The Bessel-function Green's function in 3N dimensions

A bound state of N electrons satisfies an integral equation whose kernel, once normalised, is the probability density of a random step in 3N dimensions. We derive this kernel, its moments and a rule for drawing steps from it, and then evaluate them for the hydrogen molecule.

1. Premises and conventions

The electrons are nonrelativistic, the nuclei are fixed and space is unbounded. We use Hartree atomic units: ħ, the electron mass, the elementary charge and 4πε₀ equal 1, so lengths are in bohr and energies in hartree. The electron coordinates form one vector X with D = 3N components, and ∇² is the sum of the second derivatives with respect to all of them. The Schrödinger equation is

−½∇²ψ + Vψ = Eψ.   (1)

V contains the electron–nucleus attraction and the electron–electron repulsion. The constant repulsion between the nuclei is left out of both V and E. We assume that E < 0 and that ψ and Vψ are absolutely integrable.

Multiply (1) by 2 and define k > 0 by k² = −2E. Rearranging gives

(−∇² + k²)ψ = −2ψV.   (2)

The Green's function G is the response of the operator on the left to a unit point source:

(−∇² + k²)G(Y) = δ(Y).   (3)

Here Y is a displacement in D dimensions, R = |Y| is its length and δ is the Dirac delta function. We require G to be absolutely integrable. Integrals over X or Y cover the whole D-dimensional space.

2. Solving by Fourier transformation

Define the transform of a function f by F[f](q) = ∫ f(Y) exp(−iq·Y) dY. It turns −∇² into multiplication by q², and δ into 1. Equation (3) therefore becomes

F[G](q) = 1/(q² + k²).   (4)

The division is allowed for every real q because k² > 0. An integrable function is determined by its transform, so any integrable function that satisfies (4) is the required G.

To construct it, write the fraction as an integral over an auxiliary variable t:

1/(q² + k²) = ∫₀^∞ exp(−k²t) exp(−q²t) dt.   (5)

The factor exp(−q²t) is a product of one factor per coordinate. For a single coordinate y, completing the square in the Gaussian integral over the real line gives

∫ (4πt)^(−1/2) exp(−y²/(4t)) exp(−iqy) dy = exp(−q²t).

Multiplying D such equations shows that exp(−q²t) is the transform of

g(Y, t) = (4πt)^(−D/2) exp(−R²/(4t)).   (6)

This is a Gaussian with unit integral, zero mean and variance 2t in each coordinate. Replacing exp(−q²t) in (5) by g gives the candidate

G = ∫₀^∞ exp(−k²t) g(Y, t) dt.   (7)

The integrand is positive, so by Tonelli's theorem we may integrate over Y first. Since g has unit integral,

∫ G dY = ∫₀^∞ exp(−k²t) dt = 1/k².   (8)

This is finite, so Fubini's theorem allows us to take the Fourier transform of (7) under the t integral. The result is (5), which proves that (7) solves (3). Equation (7) also shows that G is positive and depends on Y through its length R.

3. The closed form

Set ν = D/2 − 1. For R > 0, change the variable in (7) to s, with

t = (R/(2k)) exp(s),   dt = t ds.

As t runs from 0 to ∞, s runs from −∞ to ∞. The two terms in the exponent combine:

k²t + R²/(4t) = (kR/2)[exp(s) + exp(−s)] = kR cosh s.

The power of t becomes

t^(−D/2) dt = t^(−ν) ds = (2k/R)^ν exp(−νs) ds.

Hence

G = (4π)^(−D/2) (2k/R)^ν ∫ exp(−kR cosh s) exp(−νs) ds.

Write exp(−νs) = cosh νs − sinh νs. The sinh term is odd in s and integrates to zero. The cosh term is even and gives twice the integral over positive s. That integral is the standard representation of the modified Bessel function of the second kind,

K_ν(x) = ∫₀^∞ exp(−x cosh s) cosh(νs) ds,   x > 0.

The numerical factors combine as (4π)^(−D/2) 2^(ν+1) = (2π)^(−D/2), because ν + 1 = D/2. The result is

G(R) = (2π)^(−D/2) (k/R)^(D/2−1) K_(D/2−1)(kR).   (9)

For one electron, D = 3 and the Bessel function is K_(1/2)(x) = √(π/(2x)) exp(−x). Equation (9) then reduces to G = exp(−kR)/(4πR).

4. Drawing a step

By (8), the positive function p = k²G has unit integral and is a probability density. Multiplying (7) by k² gives

p(Y) = ∫₀^∞ [k² exp(−k²t)] g(Y, t) dt.   (10)

The bracket is the density of an exponential random variable t with rate k². The second factor is the density of Y at a given t. By the law of total probability, the following procedure produces a step with density p.

(a) Draw u uniformly between 0 and 1 and set t = −(ln u)/k². The probability that t exceeds a value t₀ is the probability that u < exp(−k²t₀). This equals exp(−k²t₀), as the exponential distribution requires.

(b) Draw a vector η of D independent normal numbers, each with mean 0 and variance 1.

(c) Set Y = √(2t) η. At the given t, each coordinate has variance 2t, as (6) requires.

Because (10) is an identity, this procedure samples p exactly. It contains no time step and needs no evaluation of a Bessel function.

5. The size of a step

Angle brackets denote averages over the normalised density p. Since t and η are independent, averages of powers of R factorise. The exponential distribution has ⟨t⟩ = 1/k², and ⟨|η|²⟩ = D, so the mean square step is

⟨R²⟩ = 2⟨t⟩⟨|η|²⟩ = (2/k²)D = D/|E|.   (11)

For any power n ≥ 0, Euler's integral for the gamma function Γ gives ⟨t^(n/2)⟩ = Γ(1 + n/2)/kⁿ. Applied to the radial Gaussian integral, it gives ⟨|η|ⁿ⟩ = 2^(n/2) Γ((D + n)/2)/Γ(D/2). Multiplying these by the factor 2^(n/2) from step (c) yields

⟨Rⁿ⟩ = (2/k)ⁿ Γ(1 + n/2) Γ((D + n)/2)/Γ(D/2).   (12)

One value of t must serve all D coordinates. For two different coordinates, the shared t gives ⟨Y₁²Y₂²⟩ = 4⟨t²⟩ = 8/k⁴. Separate draws of t would give 4⟨t⟩² = 4/k⁴ and hence a different distribution.

To find the distribution of the step length, multiply p by the area of a sphere of radius R in D dimensions, 2π^(D/2) R^(D−1)/Γ(D/2). With (9), the density of the scaled length x = kR is

f(x) = x^(D/2) K_ν(x)/[2^ν Γ(D/2)].   (13)

The Bessel identity d[x^(ν+1) K_(ν+1)(x)]/dx = −x^(ν+1) K_ν(x) supplies its antiderivative, which vanishes at infinity. The probability of a scaled length greater than x is therefore

Q(x) = x^(D/2) K_(D/2)(x)/[2^ν Γ(D/2)].   (14)

6. The Schrödinger equation as a random walk

Transform (2) and divide by q² + k². By (4), this gives F[ψ] = F[G] F[−2ψV]. The convolution theorem turns the product into an integral. Using G = p/k² and k² = −2E, we obtain

ψ(X) = ∫ p(X − X′) w(X′) ψ(X′) dX′,   w = −(2/k²)V = V/E.   (15)

Represent ψ by walkers, that is, random points X′ carrying weights whose expected weighted density is ψ. Multiply each weight by w(X′), then move the walker by a step drawn as in section 4. The new expected weighted density is the right side of (15). An eigenfunction is thus reproduced on average when k is set by its own energy. Since E < 0, the factor w is positive where V < 0 and negative where V > 0.

The hydrogen atom checks the factors in (15). With V = −1/r and ψ = exp(−r), the energy is −½ and k = 1. At the nucleus, the right side is

∫₀^∞ [exp(−r)/(4πr)] (2/r) exp(−r) 4πr² dr = 1,

which equals ψ(0).

7. Numerical illustration: H₂

Fix two protons a distance d = 1.4 bohr apart. With N = 2 we have D = 6 and ν = 2, so (9), (13) and (14) become

G(R) = k² K₂(kR)/(8π³R²),   f(x) = x³K₂(x)/8,   Q(x) = x³K₃(x)/8.

Sections 2 to 5 hold for any k > 0. We set k from the energy of an assumed trial function: both electrons occupy the orbital exp(−ar²), with r measured from the bond midpoint, and their spins form a singlet. The numbers below belong to this model.

The trial energy has three parts. Each electron has kinetic energy 3a/2. Each has a normalised density proportional to exp(−2ar²), for which Gauss's law gives a mean inverse distance erf(√(2a) ρ)/ρ from a point at distance ρ from the midpoint; erf is the error function. The four electron–proton attractions follow with ρ = d/2. Finally, the vector between the electrons has a density proportional to exp(−ar₁₂²), so the mean repulsion is ⟨1/r₁₂⟩ = 2√(a/π), averaged here over the trial state. The sum is

E_T(a) = 3a − (8/d) erf(d√(a/2)) + 2√(a/π).   (16)

Its minimum lies at a = 0.335 bohr⁻², where E_T = −1.669 hartree. This gives k = √(−2E_T) = 1.827 bohr⁻¹ and ⟨t⟩ = 1/k² = 0.2996 bohr².

At R = d, the Bessel form (9) gives G = 7.6898 × 10⁻⁴ bohr⁻⁴, and numerical integration of (7) gives 7.6898 × 10⁻⁴ bohr⁻⁴. Numerical integration of the Bessel form over six-dimensional space checks (8), (11) and (12):

| Quantity | Formula | Value | Numerical integral |
|---|---|---|---|
| Integral of G (bohr²) | 1/k² | 0.29959 | 0.29959 |
| Mean step (bohr) | Γ(3/2)Γ(7/2)/k | 1.6121 | 1.6121 |
| Mean square step (bohr²) | (2/k²)D | 3.5950 | 3.5950 |

The root mean square step in the six-dimensional space is 1.90 bohr. A step is longer than the bond with probability Q(kd) = 0.510.

Equation (13) gives the density of the step length, k f(kR), plotted here for D = 6 and k = 1.827 bohr⁻¹; the area under it to the right of the bond length is Q(kd). The second curve is the length density for the Gaussian (6) with t fixed at its mean, 0.2996 bohr². Both have the same root mean square step, but drawing t from the exponential distribution makes both very short and very long steps more probable.

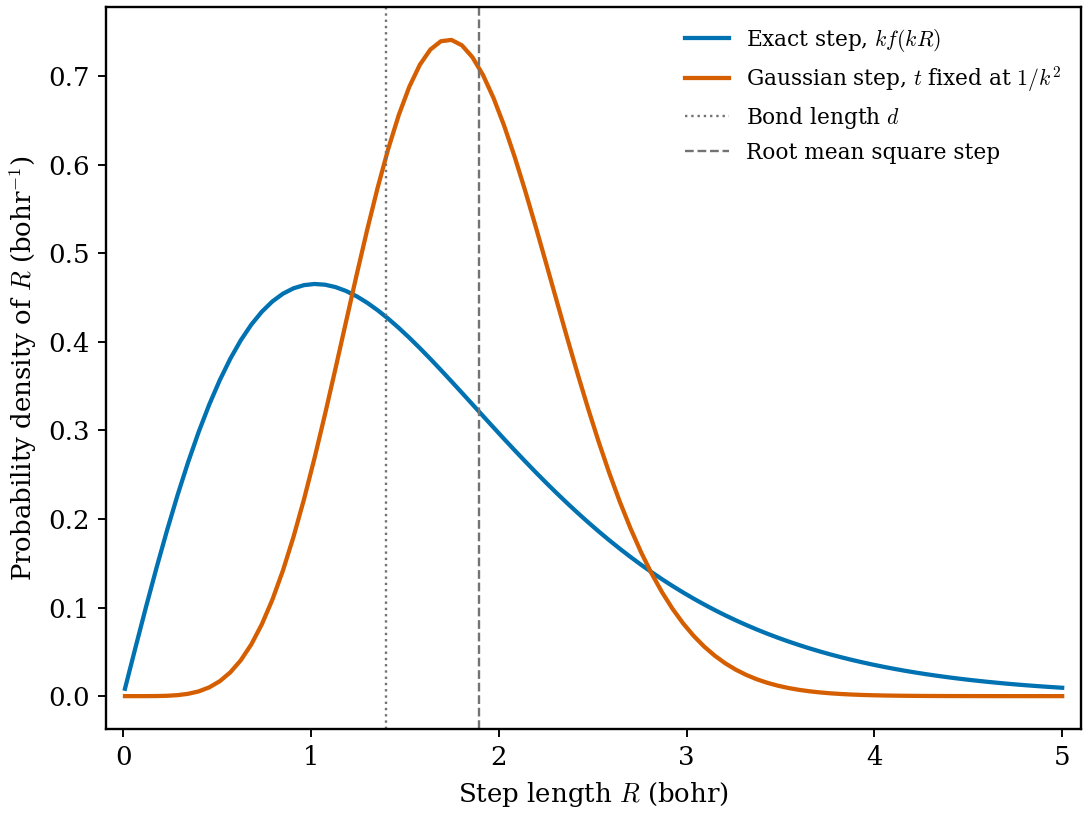

For the weight, place the electrons a distance b apart, symmetrically about the midpoint on a line perpendicular to the bond. Each electron is then ½√(b² + d²) from each proton, so

V = −8/√(b² + d²) + 1/b.

At b = 1 bohr, V = −3.65 hartree and the weight factor at the trial energy is w = V/E_T = 2.19. The potential becomes positive for b < d/√(8² − 1) = 0.176 bohr. A walk based on (15) for H₂ must therefore carry signed weights, although its step density is positive everywhere.

By the variational theorem, the ground-state electronic energy satisfies E₀ ≤ E_T. Since E_T is negative, the ground state meets the premise E < 0. By (11), its root mean square step √(6/|E₀|) is no larger than the trial value of 1.90 bohr.